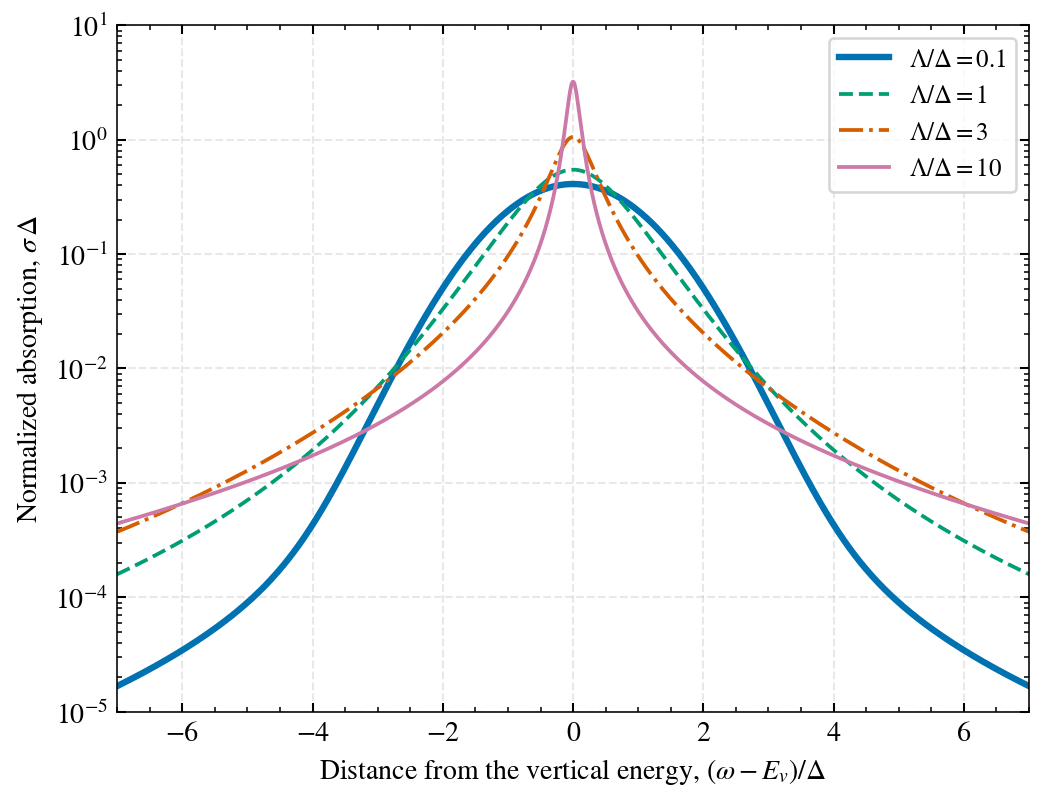

The pink line is the narrowest, but that doesn't mean its energy gap fluctuates least. All four curves have the same gap variance, $\Delta^2$. What changes is $\Lambda$, the decay rate of the gap's exponential time correlation ($\hbar=1$). At $\Lambda/\Delta=10$, the fluctuations largely average out before the coherence decays, which narrows the core.

The missing variance is in the wings. Follow pink and blue outwards: they cross near $\pm3.2$, and by the edges pink is more than twenty times higher.

With $u=(\omega-E_v)/\Delta$ and $k=\Lambda/\Delta\gg1$, the pink wing outside the core is close to

$$\sigma\Delta\approx\frac{k}{\pi u^2(u^2+k^2)}.$$

At $u=2$ this gives 0.0077, as drawn. Weighting by $u^2$ leaves a Lorentzian of unit area and half-width $k$, so the share of the variance inside the plotted window is

$$\frac{2}{\pi}\arctan\frac{7}{10}\approx0.39.$$

About 60% of pink's variance therefore lies off the plot. A second moment taken over this window would give an rms width of only about $0.62\Delta$, although almost all the absorption is inside it.

Don't read peak shifts from these model curves either: they keep only the real, classical part of the gap correlation, so every line is symmetric about the vertical energy $E_v$.